Crystalline orbitals with helical and line-group symmetry

A nanotube can be generated from a few atoms by repeating a rotation about its axis and a screw motion along it. Orbitals adapted to these two operations split the Hartree-Fock equations into independent blocks, each as large as the basis set of those few atoms.

1. Premises

(a) The nuclei are fixed and form an infinite structure along z. Two operations map it onto itself: C, a rotation by 2π/n about z, and the screw S, a rotation by θ about z combined with a shift h > 0 along z. Angles are counterclockwise as seen from +z. S and C commute, so the operations g = S^j C^l, with j any integer and l = 0, …, n − 1, form an abelian group. It is a subgroup of the line group, the full symmetry group of the structure. The operation (j,l) shifts by jh and rotates by

φ(j,l) = jθ + 2πl/n.

When operations are combined their labels add, with l taken modulo n.

(b) The asymmetric unit is a set of atoms whose images under this group give every atom once. For n > 1 this requires that no atom lies on the axis. The unit carries K real basis functions χ_μ, each a radial function times an s, p or d polynomial.

(c) The electrons are described by nonrelativistic closed-shell Hartree-Fock theory, with a gap between occupied and empty levels. We seek a solution whose spin-summed density matrix has the symmetry of the nuclei: γ(gr, gr′) = γ(r, r′).

(d) The unit is neutral, and its nuclear and electronic Coulomb terms are summed together. All lattice sums are taken to converge, and the overlap matrix is taken to be positive definite.

2. The Fock operator commutes with the group

In atomic units the Fock operator F acts on a function ψ as

(Fψ)(r) = −½∇²ψ(r) + U(r)ψ(r) − ½ ∫ γ(r, r′) ψ(r′)/|r − r′| d³r′,   (1)

where U is the potential energy of an electron in the field of the nuclei and of the electron density γ(r, r). An operation acts on a function by (gψ)(r) = ψ(g⁻¹r). It preserves distances and volumes, so it is unitary and commutes with ∇². By (a) and (c) it leaves U unchanged.

In the last term of (1), the exchange term, replace ψ by gψ and substitute r′ = gr″. Then γ(r, gr″) = γ(g⁻¹r, r″) and |r − gr″| = |g⁻¹r − r″|. The result is the exchange term of ψ evaluated at g⁻¹r. All three terms therefore commute with g:

Fg = gF.   (2)

3. Co-rotated orbitals

Build the basis of the whole tube by applying the group to the functions of the reference unit:

χ_μ(j,l) = S^j C^l χ_μ.

Each copy is both moved and turned. By unitarity and (2), a common operation can be removed from both sides of a matrix element:

⟨χ_μ(j′,l′)|F|χ_ν(j′+j, l′+l)⟩ = ⟨χ_μ(0,0)|F|χ_ν(j,l)⟩ ≡ F_μν(j,l).   (3)

The element thus depends on the difference of the labels. Replacing F by the identity gives the same property for the overlap matrix M_μν(j,l).

To relate (3) to integrals over orbitals aligned with the fixed laboratory axes, measure x, y, z from the atom that carries the orbital. Turning the orbital by φ leaves its radial factor unchanged and replaces

x by x cos φ + y sin φ,   y by −x sin φ + y cos φ.

The s, p_z and d_z² functions are unchanged. Inserting the replacements in the other polynomials shows that they mix in pairs (χ₁, χ₂):

χ₁ → χ₁ cos λφ + χ₂ sin λφ,
χ₂ → −χ₁ sin λφ + χ₂ cos λφ.

Here λ = 1 for the pairs (x, y) and (xz, yz), and λ = 2 for (x² − y², 2xy). Write the coefficients of each turned function as one column of an orthogonal matrix D(φ). Let F^lab(j,l) hold the elements between the reference unit and laboratory-aligned orbitals on unit (j,l). The reference unit is not turned, so for complete shells D appears on the right alone:

F(j,l) = F^lab(j,l) D(φ(j,l)).   (4)

The same relation holds for M.

4. Symmetry-adapted sums and the block structure

Introduce a helical wave number −π ≤ κ < π, an integer m = 0, …, n − 1, and the phase Φ(j,l) = κj + 2πml/n. Define

ψ_μ(κ,m) = (2πn)^(−1/2) Σ_j Σ_l exp[iΦ(j,l)] χ_μ(j,l).   (5)

This is a Fourier transform in j and l. It is invertible, so no part of the basis is lost. Applying S raises j by one in every orbital, and applying C raises l by one. Renaming the summation index gives

Sψ_μ = exp(−iκ) ψ_μ,   Cψ_μ = exp(−2πim/n) ψ_μ.   (6)

Now form the Fock element between ψ_μ(κ′,m′) and ψ_ν(κ,m). Label the left orbital (j′,l′) and the right one (j′+j, l′+l). By (3) the fourfold sum separates into three factors:

(2πn)⁻¹ × Σ_j′ exp[i(κ − κ′)j′] × Σ_l′ exp[2πi(m − m′)l′/n] × Σ_j Σ_l exp[iΦ(j,l)] F_μν(j,l).

The sum over j′ is the Fourier series of 2πδ(κ − κ′). The sum over l′ is a geometric series, equal to n for m = m′ and to zero otherwise. Hence

⟨ψ_μ(κ′,m′)|F|ψ_ν(κ,m)⟩ = δ(κ − κ′) δ_mm′ F_μν(κ,m),

F_μν(κ,m) = Σ_j Σ_l exp[iΦ(j,l)] F_μν(j,l).   (7)

The overlap blocks M(κ,m) follow in the same way. Both blocks are Hermitian, because (3) gives F_νμ(−j,−l) = F_μν(j,l)*, and likewise for M.

Write a crystalline orbital as Ψ = Σ_ν c_ν ψ_ν(κ,m). Projecting FΨ = εΨ onto the functions (5) gives

F(κ,m) c = ε M(κ,m) c,   with c†Mc = 1.   (8)

This is the central result: one K × K eigenvalue problem for each pair (κ,m). No step has required θ/(2π) to be rational.

5. Closing the self-consistent loop

With two electrons in each occupied orbital,

γ(r, r′) = 2 Σ_m ∫ dκ Σ_occ Ψ(r) Ψ*(r′),

where κ runs from −π to π. Insert (5). The coefficient of χ_μ(j′+j, l′+l) at r times χ_ν(j′,l′) at r′ is

P_μν(j,l) = (πn)⁻¹ Σ_m ∫ dκ exp[iΦ(j,l)] Σ_occ c_μ c_ν*.   (9)

The phases belonging to (j′,l′) have cancelled. Shifting all labels by a group operation therefore leaves γ unchanged, which is premise (c). An iteration through (1), (7), (8) and (9) that starts from a symmetric density keeps the block structure at every step.

6. Folding to translational bands

The operation (j,l) is a pure translation when φ(j,l) is a multiple of 2π. A suitable l exists if and only if j·nθ/(2π) is an integer. For irrational θ/(2π) no j ≠ 0 qualifies, and the bands remain labelled by κ and m. For rational θ/(2π), write

nθ/(2π) = L/Q

in lowest terms, with Q > 0. The shortest translation in the group is then T = S^Q C^(−L), of length a = Qh.

A Bloch function of wave number k obeys Ψ(z + a) = exp(ika) Ψ(z), which means TΨ = exp(−ika) Ψ. From (6), TΨ = exp(−iQκ + 2πimL/n) Ψ. Comparing the two gives

ka = Qκ − 2πmL/n   (modulo 2π).

For given k and m there are Q solutions, taken modulo 2π:

κ_s = (ka + 2πmL/n + 2πs)/Q,   s = 0, …, Q − 1.   (10)

Each helical band is thus folded Q times, with an offset that depends on m. The nQ blocks supply nQK levels at each k, equal to the number of basis functions in the translational cell.

7. Illustration: a model zigzag BN nanotube

Geometry. Roll a honeycomb sheet of bond length d so that one bond direction lies along z and n lattice periods √3 d span the circumference. This is the (n,0) tube, with

ρ = √3 nd/(2π),   θ = π/n,   h = 3d/2,

where ρ is the radius. The asymmetric unit is one B atom at (ρ, 0, 0) and one N atom at (ρ, 0, d). Since nθ/(2π) = 1/2, we have L = 1, Q = 2 and a = 3d. For n = 8 and an assumed d = 0.145 nm, the radius is 0.320 nm and the period is 0.435 nm. The translational cell holds 32 atoms.

Model Fock matrix. In place of iterated Fock elements we take assumed ones, so the results belong to the model. Keep one orbital per atom, p_x on the reference pair, whose co-rotated copies point radially outward. Then K = 2. Assume orthonormal orbitals, two electrons per BN pair, and diagonal elements +Δ on B and −Δ on N. Couple nearest neighbours alone, through the two-centre form

F^lab_αβ = Vπ δ_αβ + (Vσ − Vπ) b_α b_β/|b|².

Here b is the vector from B to N, and α, β run over x, y, z. Vσ and Vπ couple p orbitals along and across the bond. The assumed values are Δ = 3 eV, Vσ = 6 eV and Vπ = −2.5 eV, the same for all bonds.

Couplings. The reference B atom has three N neighbours. The one in unit (0,0) has b = (0, 0, d) and φ = 0, so its coupling is t₁ = Vπ. Those in units (−1,0) and (−1,1) have φ = ∓θ and

b = (ρ(cos θ − 1), ∓ρ sin θ, −d/2).

By (4) their coupling is F^lab_xx cos φ + F^lab_xy sin φ. Since b_x cos φ + b_y sin φ = ρ(1 − cos θ) for both, they share the value

t₂ = Vπ cos θ − (Vσ − Vπ) ρ²(1 − cos θ)²/[2ρ²(1 − cos θ) + d²/4],   (11)

which is −2.55 eV.

Bands. By (7), each block has diagonal elements ±Δ and the B–N element

f = t₁ + t₂ exp(−iκ)[1 + exp(2πim/n)] = t₁ + 2t₂ cos(πm/n) exp[−i(κ − πm/n)].

Equation (8) gives ε = ±√(Δ² + |f|²), and the two electrons fill the lower branch. Equation (10) gives κ_s − πm/n = ka/2 + πs, so the translational bands are

ε = ±√[Δ² + t₁² + 4t₂² cos²(πm/n) + 4(−1)^s t₁t₂ cos(πm/n) cos(ka/2)].   (12)

For each m the extremes are reached at k = 0, where |f| = | |t₁| ± 2|t₂ cos(πm/n)| |. Replacing m by n − m reverses the sign of cos(πm/n), which interchanges the two values of s and leaves the set of energies unchanged. The empty bands span the following ranges, and the occupied bands are their negatives.

m        bottom (eV)    top (eV)
0        3.97           8.17
1, 7     3.73           7.81
2, 6     3.20           6.81
3, 5     3.05           5.37
4        3.91           3.91

The m = 4 band is flat because cos(πm/n) vanishes there. The model has a direct gap of 6.10 eV at k = 0, in the blocks m = 3 and 5.

Populations. Each block squares to ε² times the unit matrix, so the projector onto its lower state is ½[1 − F(κ,m)/|ε|]. The boron weight is therefore ½(1 − Δ/|ε|), and (9) gives

P_BB(0,0) = 1 − (2πn)⁻¹ Σ_m ∫ dκ Δ/|ε|.

This amounts to 0.369 electrons in each boron orbital, leaving 1.631 in each nitrogen orbital.

Comparison with the translational cell. The same model can be written as a single 32 × 32 matrix, built from the Cartesian positions of all atoms in the cell with a phase exp(ika) per period. At ka = 1, diagonalising it gives a lowest empty level of 3.2395 eV. Equation (12) with m = 3 and s = 1 gives 3.2395 eV. The full spectrum of the large matrix at this k coincides with that of the 16 blocks of size 2 × 2 selected by (10).

The empty levels of the large matrix at ka = 1 (points) are compared in the figure with the helical bands ε(κ,m) of the 2 × 2 blocks (curves), for n = 8 and m = 0 to 4; the bands with m = 5, 6, 7 are the mirror images in κ of those with m = 3, 2, 1. Placed at the two wave numbers κ_s that (10) assigns to each m, the levels fall on the curves. The bands narrow from m = 0 to the flat band m = 4, and m = 3 reaches lowest, to 3.05 eV, which is half the gap.

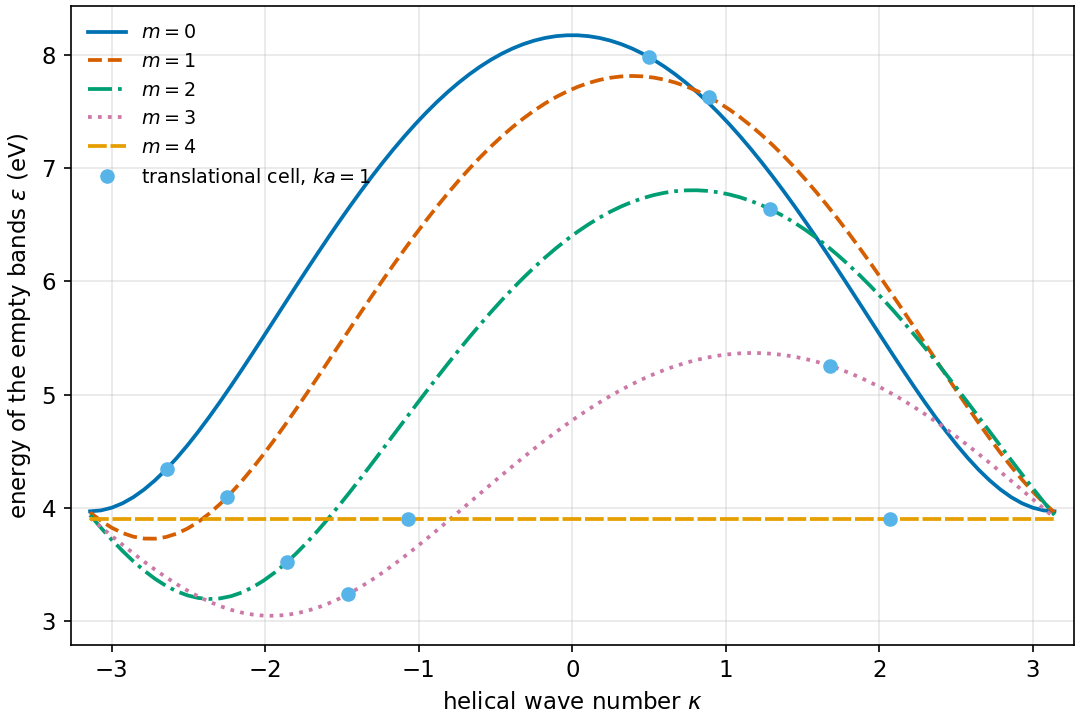

